Pauli susceptibility and its Sommerfeld temperature correction

Conventions. SI units. ε is the orbital energy, N(ε) the density of states per spin direction and per volume, n the total electron density, ζ the chemical potential, EF its value at T = 0, k the Boltzmann constant. f(ε) = 1/(e^((ε−ζ)/kT) + 1). Primes on N are derivatives with respect to ε. The spin moment along the field is ±μB. B is the applied induction, and χ = μ0 M/B, with |χ| ≪ 1. The field acts on the spins; orbital magnetism is left out. Electrons are independent up to Problem 8.

PROBLEM 1. Linear response of the spins

Express χ at temperature T through N and f.

Solution. Electrons with moment parallel to B (+) have energy ε − μB B, the others (−) have ε + μB B. Hence

n± = ∫ N(ε) f(ε ∓ μB B) dε.

The sum n₊ + n₋ is even in B. At fixed n, ζ therefore has no term linear in B. To first order the difference is

n₊ − n₋ = 2 μB B K, K = ∫ N(ε) (−∂f/∂ε) dε.

With M = μB (n₊ − n₋):

(1) χ = 2 μ0 μB² K.

At T = 0, −∂f/∂ε is a delta function at EF, so K = N(EF) and χ(0) = 2 μ0 μB² N(EF). Both spin directions contribute: one gains μB B N electrons, the other loses as many.

PROBLEM 2. The thermal window

Expand K and n to order T².

Premises: N is smooth near ζ and grows no faster than a power of ε. Any band edge is so many kT away from ζ that terms of order e^(−distance/kT) may be dropped.

Solution. Put x = (ε − ζ)/kT. Then −∂f/∂ε dε = w(x) dx with w(x) = 1/(4 cosh²(x/2)). This weight is even and has unit area. Its second moment follows by parts:

∫ x² w dx = 4 ∫₀^∞ x/(e^x + 1) dx = 4 (1 − 1/2² + 1/3² − …) = 4 · π²/12 = π²/3.

Taylor expansion of N about ζ, with the odd terms vanishing, gives

(2) K = N(ζ) + (π²/6)(kT)² N''(ζ) + O(T⁴).

For the density let G(ε) be the integral of N from the band bottom to ε. Integration by parts turns n = 2 ∫ N f dε into 2 ∫ G (−∂f/∂ε) dε. The same expansion applies to G, whose second derivative is N':

(3) n/2 = G(ζ) + (π²/6)(kT)² N'(ζ) + O(T⁴).

PROBLEM 3. Chemical potential at fixed electron number

Find ζ(T) to order T².

Solution. At T = 0, n/2 = G(EF). Equating this to (3) and using G(ζ) − G(EF) = N(EF)(ζ − EF) to leading order:

(4) ζ = EF − (π²/6)(kT)² N'(EF)/N(EF) + O(T⁴).

If N rises with energy, the thermal window reaches more states above ζ than below, and ζ must fall to keep n.

PROBLEM 4. The temperature correction

Combine the pieces into χ(T) at fixed n.

Solution. In (2), N(ζ) = N(EF) + N'(EF)(ζ − EF) + O(T⁴). Insert (4):

K = N − (π²/6)(kT)² N'²/N + (π²/6)(kT)² N'',

everything taken at EF. With (1):

(5) χ(T) = 2 μ0 μB² N(EF) { 1 + (π²/6)(kT)² [ N''/N − (N'/N)² ] } + O(T⁴).

The bracket equals the second derivative of ln N at EF. Two effects add up:
– N''/N: the window averages over the curvature of N.
– −(N'/N)²: the shift of ζ moves the window towards smaller N, whichever sign N' has.

So χ falls on heating if ln N is concave at EF, and rises if ln N is convex there.

PROBLEM 5. Parabolic and power-law bands

(a) Evaluate (5) for a three-dimensional band ε = ½ħ²q²/m. (b) What changes if ζ is held fixed instead of n? (c) Treat N = C ε^p with p > 0. (d) Treat a two-dimensional parabolic band.

Solution. (a) Filling both spin directions up to EF gives

n = (1/3π²)(2 EF m/ħ²)^(3/2).

Since n/2 = G(EF), its derivative with respect to EF is N(EF):

N(EF) = 3n/(4 EF).

N is proportional to ε^(1/2), so N'/N = 1/(2ε), N''/N = −1/(4ε²), and the bracket in (5) is −1/4 − 1/4 = −1/2 in units of 1/EF². With TF = EF/k:

(6) χ(T) = (3 n μ0 μB² / 2 EF) [ 1 − (π²/12)(T/TF)² ] + O(T⁴).

(b) At fixed ζ = EF the term N''/N alone remains. The correction is then −(π²/24)(T/TF)², half of that in (6). The other half comes from conserving the electron number.

(c) ln N = p ln ε + constant, with second derivative −p/ε². The correction is −(π² p/6)(T/TF)². For p = 1/2 this returns (6).

(d) N is constant above the band bottom, so every derivative in (5) vanishes. The integrals can be done in closed form. Fixed n requires

kT ln(1 + e^(ζ/kT)) = EF, that is e^(ζ/kT) = e^(TF/T) − 1.

Then K = N f(0), and

χ(T)/χ(0) = 1 − e^(−TF/T).

No power of T appears. The whole temperature dependence comes from the band edge, the part which the premises of Problem 2 dropped.

PROBLEM 6. Check against the complete Fermi integrals

Test (6) for the three-dimensional parabolic band without expanding in T.

Solution. Let t = T/TF and η = ζ/kT. Fixed n determines η:

∫₀^∞ x^(1/2)/(e^(x−η) + 1) dx = (2/3) t^(−3/2).

Integrating K by parts gives the ratio

χ(T)/χ(0) = (t^(1/2)/2) ∫₀^∞ x^(−1/2)/(e^(x−η) + 1) dx.

Solve the first condition numerically and insert η into the second:

t | complete integrals | 1 − π²t²/12
0.05 | 0.99792 | 0.99794
0.1 | 0.99142 | 0.99178
0.15 | 0.97943 | 0.98149

In all three rows the complete result lies below the expansion. The difference grows from 1.9 × 10⁻⁵ in the first row to 0.0021 in the last.

The reduced temperature t = T/TF is varied beyond the range of the table, at fixed n, and χ(T)/χ(0) is plotted from the complete integrals and from the expansion (6). The two curves merge at small t. On heating, the complete result first runs below the expansion, then crosses it and ends well above.

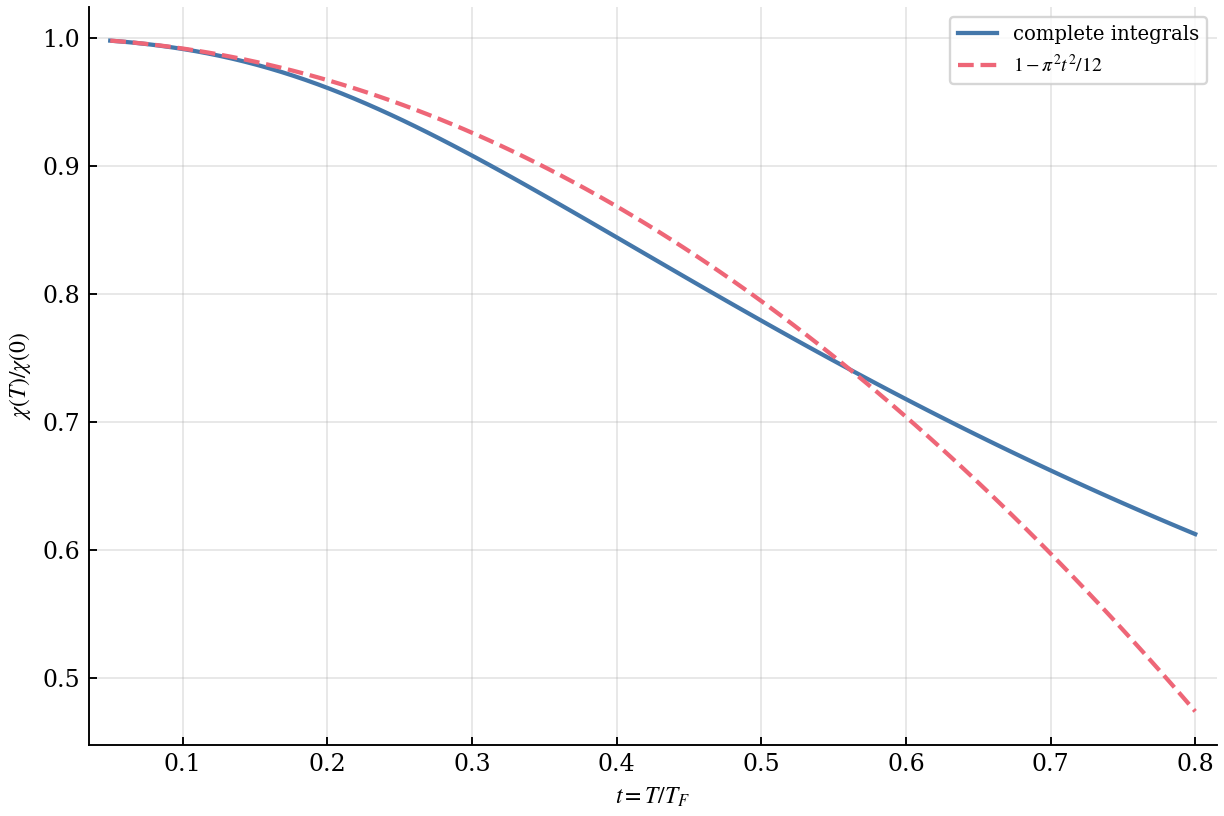

PROBLEM 7. What a spin-resonance line measures

A static field B along z and a weak microwave field h along x act on the conduction-electron spins. Show how the area of the absorption line yields the static spin susceptibility χ.

Premises: the magnetisation precesses with γ = 2μB/ħ and relaxes with a time τ towards χ times the instantaneous field. χ and τ do not depend on B. The microwave field is uniform in the sample.

Solution. Let Ω = γB and h ∝ e^(−iωt). To first order in h:

dm_x/dt = −Ω m_y − (m_x − χh)/τ
dm_y/dt = Ω (m_x − χh) − m_y/τ.

With u = 1/τ − iω these give

m_x/h = χ (Ω² + u/τ)/(Ω² + u²) = χ [ 1 + iωu/(Ω² + u²) ].

Split u/(Ω² + u²) into ½[1/(u + iΩ) + 1/(u − iΩ)]. The imaginary part, which describes absorption, is

χ''(ω) = (χ ωτ/2) { 1/[1 + (ω − Ω)²τ²] + 1/[1 + (ω + Ω)²τ²] }.

Now sweep B from 0 to ∞ at fixed ω. The second term, integrated over positive Ω, equals the first integrated over negative Ω. Together they form one full Lorentzian of area π/τ. Hence ∫ χ'' dΩ = πωχ/2. Divide by γ and call Br = ω/γ the resonance field:

(7) A = ∫ χ'' dB = (π/2) χ Br, so χ = (2/π) A/Br.

The relaxation time has dropped out: a broader line is lower in proportion.

PROBLEM 8. Exchange at mean-field level

Add an interaction energy density U n₊ n₋ with U > 0 and treat it in mean field. How do χ and its temperature correction change?

Solution. A + electron feels the energy U n₋, a − electron U n₊. With m = n₊ − n₋ these are Un/2 ∓ Um/2. The common part Un/2 shifts ζ and the band together and drops out. The rest adds to the field splitting: μB B is replaced by μB B + Um/2. Problem 1 then gives

m = 2 (μB B + Um/2) K, so m = 2 μB B K/(1 − UK).

Write χP for the independent-electron value (1). For UK < 1:

(8) χ = S χP, S = 1/(1 − UK).

The exchange field is parallel to the magnetisation and exerts no torque on it. Under the premises of Problem 7, with χ now the enhanced static value, (7) stays valid.

For the temperature correction write K = N(EF)(1 − a), where a = (π²/12)(T/TF)² for the parabolic band. Expanding (8) to first order in a:

(9) χ(T)/χ(0) = 1 − S a.

Exchange multiplies both the susceptibility and its relative temperature correction by S.

PROBLEM 9. A model metal line and its spin-resonance value

A wiring metal is modelled by one three-dimensional parabolic band with an assumed Fermi energy EF = 3.2 eV and, also assumed, the free-electron mass. The temperature is 300 K. A made-up spin-resonance reading gives a resonance field Br = 0.34 T and a line area A = 6.4 × 10⁻⁶ T, with χ'' in SI volume units and a relative uncertainty of ±0.05 in A. Compare the reading with the Pauli value, and decide whether the temperature correction can explain the difference.

Solution.

Step 1: electron gas. Problem 5(a) gives n = 2.60 × 10²⁸ m⁻³. The Fermi temperature is TF = 3.71 × 10⁴ K.

Step 2: Pauli value at T = 0. From (6),

χP(0) = 3 n μ0 μB²/(2 EF) = 8.22 × 10⁻⁶.

A second route checks the prefactor. For the free-electron mass, inserting μB = ½eħ/m turns the same expression into χP(0) = α² a0 kF/π, with α the fine-structure constant, a0 the Bohr radius and kF = (2 EF m)^(1/2)/ħ. With kF = 9.16 nm⁻¹ this gives 8.22 × 10⁻⁶.

Step 3: temperature correction. T/TF = 0.00808, and

a = (π²/12)(T/TF)² = 5.37 × 10⁻⁵.

The Pauli value at 300 K is lower than at T = 0 by this fraction.

Step 4: resonance value. From (7),

χ = (2/π) A/Br = 1.20 × 10⁻⁵.

Step 5: comparison. The ratio of the resonance value to χP(T) is

S = 1.46.

The excess S − 1 = 0.458 is larger than the relative uncertainty of the reading. The temperature correction cannot supply it: it has the wrong sign, since it lowers the calculated value, and its size a is below the uncertainty.

Step 6: reading the excess as exchange. If the whole excess is assigned to the mean-field interaction of Problem 8, then

UK = 1 − 1/S = 0.314.

The uncertainty in A puts UK between 0.278 and 0.347. All of these values lie below 1, so (8) applies. By (9) the relative temperature correction becomes S a = 7.83 × 10⁻⁵, still below the uncertainty of the reading.

Result for the model line: the reading resolves an enhancement over the independent-electron Pauli value, but not the Sommerfeld correction. The inferred UK rests on the assumed Fermi energy and mass. At fixed EF the Pauli value scales as m^(3/2), because n does, so a larger band mass would lower the inferred S.